Reading the charge floor of a magnetic bit from its threshold pulses

Lecturer: An ion strike leaves charge on the node beside a magnetic tunnel junction. Suppose this charge drains one way through the junction and no other source adds to it. A free layer that starts on its easy axis then cannot be turned over if the collected charge is below

Q₀ = e Ms V / (2 p μB).

Here e > 0 is the elementary charge, Ms the magnetization and V the volume. The number p is the largest axial angular momentum, in units of ħ, that one electron delivers. Today we work backwards: from threshold pulses to Q₀, p and the damping.

Student: An electron carries spin ħ/2. Shouldn't there be another factor of 2?

Lecturer: An electron that enters with axial spin −ħ/2 and leaves with +ħ/2 has exchanged a whole ħ. I count the exchange, so one such flip per electron is p = 1. Now do the bookkeeping. With g = 2 the gyromagnetic ratio is γ = 2μB/ħ, and the layer's angular momentum has magnitude Ms V/γ. Let u = cos θ be the component of the magnetization direction along the easy axis. Going from u = 1 to the equator, u = 0, changes the axial angular momentum by

Ms V/γ = ħ Ms V/(2μB).

A charge Q brings Q/e electrons, which deliver at most pħQ/e. Setting this at least equal to the required change gives Q ≥ Q₀.

Student: That ignores damping. Couldn't damping help the layer over?

Lecturer: Not in this model. The layer is a macrospin at zero temperature with a uniaxial effective field Bk u along the easy axis. Precession about that axis leaves u alone. I write damping in the Landau–Lifshitz form, as a separate torque with dimensionless strength λ. Its axial part is

(du/dt)damping = Γ u (1 − u²), with Γ = λγBk.

This is positive for 0 < u < 1, so it pulls the layer back to where it started. The current has to supply the angular momentum that damping returns, in addition to Ms V/γ. The same term explains why the equator matters: if the pulse ends with u > 0, the layer relaxes back to its old state.

Student: Then measure the smallest charge that upsets the bit and call it Q₀.

Lecturer: Which torque does your pulse exert? Take a polarizer along the easy axis and a damping-like torque with no field-like part. One electron then delivers pħ sin²θ. What happens at θ = 0?

Student: Nothing is delivered. The layer would sit there for any charge.

Lecturer: Right. The inequality survives, because zero is within "at most pħ", but that starting point gives no threshold to measure. So we prepare a known tilt θ₀ with a transverse field and remove the field at the instant the pulse begins. Here is the record. The values are made for this exercise and rounded as bench data are; thermal motion is left out.

The free layer is a CoFeB disc with these data:
• diameter d = 30 ± 0.5 nm
• thickness 1.5 nm
• magnetic moment per area 1.65 ± 0.03 mA
• anisotropy field Bk = 0.30 ± 0.01 T
• starting tilt θ₀ = 10° ± 0.5°

Square pulses that leave the layer on the equator as they end:
• duration τ₁ = 0.2 ns: charge Q₁ = 84.6 ± 0.4 fC
• duration τ₂ = 2 ns: charge Q₂ = 108.1 ± 0.5 fC
• duration τ₃ = 0.7 ns: charge Q₃ = 91.1 ± 0.5 fC

The errors are independent standard errors. Durations and thickness are taken as exact. Infer Q₀, p, Ms and λ from the first two pulses, and keep the third as a check.

Student: I'd start with the equation for u. The current term is the delivery rate pħ(1 − u²)I/e divided by Ms V/γ. That makes it (1 − u²)I/Q₀.

Lecturer: Good, and its sign is negative, since we choose the current direction that lowers u:

du/dt = (1 − u²)(Γu − I/Q₀).

Both terms carry the factor 1 − u². Put u = tanh w to remove it:

dw/dt = Γ tanh w − I/Q₀.

The start is w₀ = artanh(cos θ₀) = ln cot(θ₀/2), and the equator is w = 0.

Student: For constant I that separates. The time to reach the equator is the integral of dw/(I/Q₀ − Γ tanh w) from 0 to w₀.

Lecturer: Multiply by I/Q₀ and define r = ΓQ₀/I, the ratio of the damping scale to the drive. With Q = Iτ you have

Q/Q₀ = K(r) = ∫ dw/(1 − r tanh w), from w = 0 to w₀.

For 0 ≤ r < 1 the integral is

K(r) = [w₀ + r ln(cosh w₀ − r sinh w₀)]/(1 − r²).

To check it, differentiate with respect to w₀: the integrand returns. At w₀ = 0 both sides vanish.

Student: And without damping, K(0) = w₀. So I can take the short pulse, divide by w₀ and stop?

Lecturer: Look at what you would drop:

K(r) − w₀ = ∫ r tanh w/(1 − r tanh w) dw, from 0 to w₀.

This is positive whenever r > 0, so your shortcut overestimates Q₀. We'll see by how much. Two pulses let us determine the damping instead of discarding it.

Student: But I have two unknowns, Q₀ and Γ, inside a formula I can't invert by hand. How do I know there's just one answer?

Lecturer: Reduce it to one unknown. Both pulses share Γ and Q₀, so r is inversely proportional to the current. Hence

r₁ = ρ r₂, with ρ = I₂/I₁ = (Q₂/τ₂)/(Q₁/τ₁).

The ratio ρ comes straight from the data. Dividing the two threshold equations removes Q₀:

K(ρ r₂)/K(r₂) = Q₁/Q₂.

That is one equation for r₂. For uniqueness, expand the integrand in powers of r:

K(r) = Σ cₙ rⁿ, where cₙ = ∫ tanhⁿw dw > 0, n = 0, 1, 2, …

Define κ(r) = d ln K/d ln r. It equals Σ n cₙ rⁿ / Σ cₙ rⁿ, the mean of n with weights cₙ rⁿ. Its derivative with respect to ln r is the variance of n, which is positive. So κ increases with r.

Student: Then the logarithm of the left side has slope κ(ρ r₂) − κ(r₂) with respect to ln r₂. Since ρ < 1 here, that's negative. The left side falls steadily, so it can match Q₁/Q₂ at most once between 0 and 1.

Lecturer: Exactly the argument we need. Now put in the numbers.

Student: The tilt gives w₀ = 2.436, and the currents give ρ = 0.1278. Solving numerically, r₂ = 0.3214 and r₁ = 0.04107. The corresponding values are K(r₁) = 2.511 and K(r₂) = 3.208. Therefore

Q₀ = Q₂/K(r₂) = 33.7 fC.

The first pulse gives the same number, as it must, because I imposed the ratio.

Lecturer: And the damping rate?

Student: From r = ΓQ₀/I and Q = Iτ, Γτ = r K(r). The second pulse gives Γ = 0.516 per ns.

Lecturer: Compare your shortcut now. Q₁/w₀ would have been 34.7 fC, too high by 3.1 percent relative to the full inversion. In the long pulse, damping raises the charge by 32 percent above its undamped value w₀Q₀.

Student: Two unknowns fitted to two readings will agree with anything that has a root. Why should I trust the model?

Lecturer: That is what the third pulse is for. Its duration fixes r₃ through r₃ K(r₃) = Γτ₃, and then Q₃ = Q₀ K(r₃), with nothing left to adjust.

Student: I get r₃ = 0.134 and a predicted threshold of 91.0 fC, against the reading of 91.1 fC. The difference is smaller than the reading's error.

The pulse duration τ runs along the horizontal axis of this plot of the threshold charge, with θ₀ = 10°, Q₀ = 33.7 fC and Γ = 0.516 per ns held fixed. The curve starts near the undamped value w₀Q₀ and rises as the pulse gets longer, staying far above the floor Q₀. It passes through the first two readings by construction, and the third falls on it without having been used.

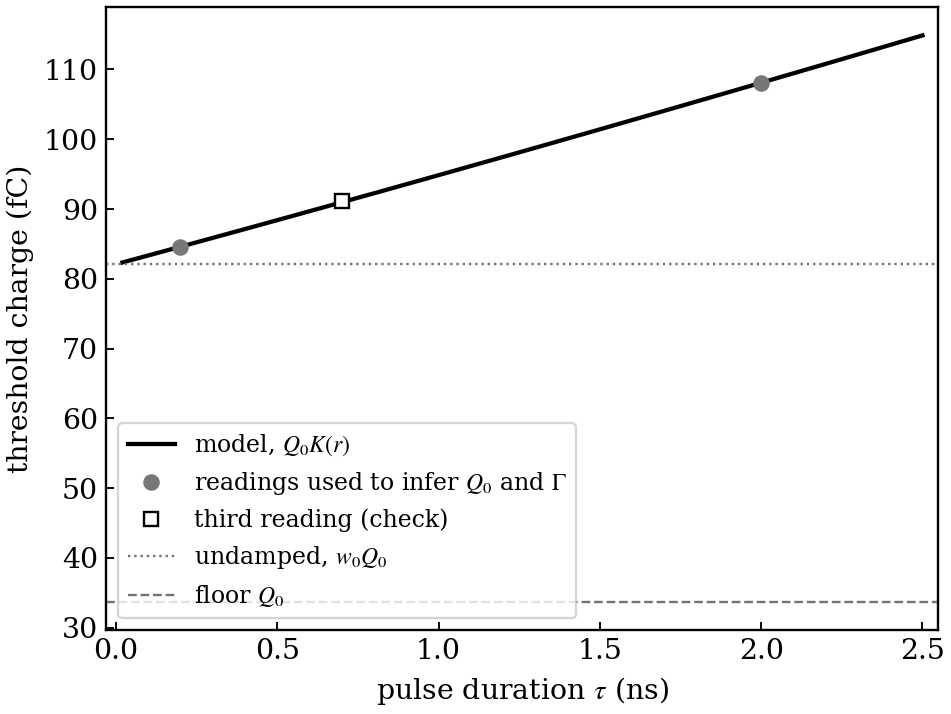

Lecturer: So this record gives no reason to reject the model. Next, the errors. Don't quote a result until you know how the data errors pass through.

Student: The charges are good to about half a percent: 0.47 and 0.46 percent. Doesn't Q₀ then have the same accuracy?

Lecturer: Derive it. Let qᵢ be the small relative error of Qᵢ, B that of Q₀, G that of Γ, and W the absolute error of w₀. We have Qᵢ/Q₀ = K(rᵢ), with rᵢ = ΓτᵢQ₀/Qᵢ. Take logarithmic differentials:

qᵢ − B = κᵢ (G + B − qᵢ) + ℓᵢ W.

Here κᵢ = κ(rᵢ), and ℓᵢ is the derivative of ln K with respect to w₀ at fixed r:

ℓᵢ = 1/[K(rᵢ)(1 − rᵢ tanh w₀)].

Collect qᵢ − B on the left:

qᵢ − B = sᵢ G + tᵢ W, with sᵢ = κᵢ/(1 + κᵢ) and tᵢ = ℓᵢ/(1 + κᵢ).

Student: So sᵢ says how strongly damping moves the threshold at that duration, with Q₀ and the tilt held fixed. Subtracting the two equations eliminates B:

G = [q₂ − q₁ − (t₂ − t₁)W]/(s₂ − s₁).

Substituting back,

B = [s₂q₁ − s₁q₂ − (s₂t₁ − s₁t₂)W]/(s₂ − s₁).

Lecturer: Could that denominator vanish?

Student: κ increases with r, and s increases with κ. Since r₂ > r₁, s₂ is larger than s₁. If the two durations were equal, the readings would no longer separate Q₀ from Γ.

Lecturer: Good. Give me the coefficients.

Student: s₁ = 0.0298, s₂ = 0.249, t₁ = 0.403 and t₂ = 0.342. The factor 1/(s₂ − s₁) is 4.56, and it multiplies the charge errors in Γ. In Q₀, the short pulse enters with factor s₂/(s₂ − s₁) = 1.14 and the long one with −s₁/(s₂ − s₁) = −0.14.

Lecturer: So the short pulse mainly sets Q₀, while the difference between the pulses sets Γ. What about the tilt?

Student: Half a degree sounds harmless.

Lecturer: Differentiate w₀ = ln cot(θ₀/2). You get W = −δθ₀/sin θ₀, with δθ₀ in radians. The small sine magnifies the angle error.

Student: Then the magnitude of W is 0.050. Through the W term it contributes 2.1 percent to Q₀, while the two charge readings together contribute 0.54 percent. The tilt error is the larger part!

Lecturer: Note its sign too. If the true tilt is larger than stated, w₀ is smaller, and the true Q₀ is larger than the one you inferred. Add the independent contributions in quadrature.

Student: That gives 2.1 percent for Q₀ and 3.3 percent for Γ. But I haven't used the magnetic moment or the disc's size. Doesn't the floor depend on V?

Lecturer: It does, and the threshold charges already contain that dependence. You need the moment to separate p from it. Rearrange the definition:

p = e Ms V/(2μB Q₀).

Multiply the moment per area by πd²/4 to get Ms V. The relative error of p is then −B, plus that of the moment per area, plus twice that of d.

Student: Ms V/(2μB) = 6.29 × 10⁴, so that many complete flips carry the angular momentum Ms V/γ that separates the axis from the equator. In charge this is 10.1 fC, and dividing by Q₀ gives p. For the magnetization I divide the moment per area by the thickness. For the damping I use λ = Γ/(γBk) and add the relative error of Bk in quadrature.

Lecturer: Then state the results.

Student: With one standard error each:
• charge floor: Q₀ = 33.7 ± 0.7 fC
• delivery per electron: p = 0.299 ± 0.013
• magnetization: Ms = 1100 ± 20 kA/m
• damping: λ = 0.0098 ± 0.0005

Lecturer: Are the errors of Q₀ and p independent?

Student: No. B enters them with opposite signs. Their product is e Ms V/(2μB), so the threshold readings and the tilt cancel from it. If I treated the two errors as independent, I'd give that product too large an error.

Lecturer: Now return to the ion strike. What can you promise if the node collects a charge equal to Q₀?

Student: That the bit flips?

Lecturer: Check the sin²θ law.

Student: It needs w₀Q₀ even without damping, and w₀ grows without limit as the starting tilt goes to zero. So Q₀ guarantees nothing about flipping. It is a floor: with less collected charge, a layer starting on its axis can't reach the equator.

Lecturer: And for our tilted start?

Student: The axial distance is cos θ₀ instead of 1, so angular momentum alone requires cos θ₀ · Q₀, or 33.2 fC. The sin²θ law requires the larger charge w₀Q₀, or 82.1 fC, and damping raises it further. Each bound holds under its own assumption about delivery.

Lecturer: Then the inverse problem is solved. The threshold charges depend on the torque law and the tilt; dividing out K(r) leaves Q₀, the charge that carries Ms V/γ of angular momentum at pħ per electron.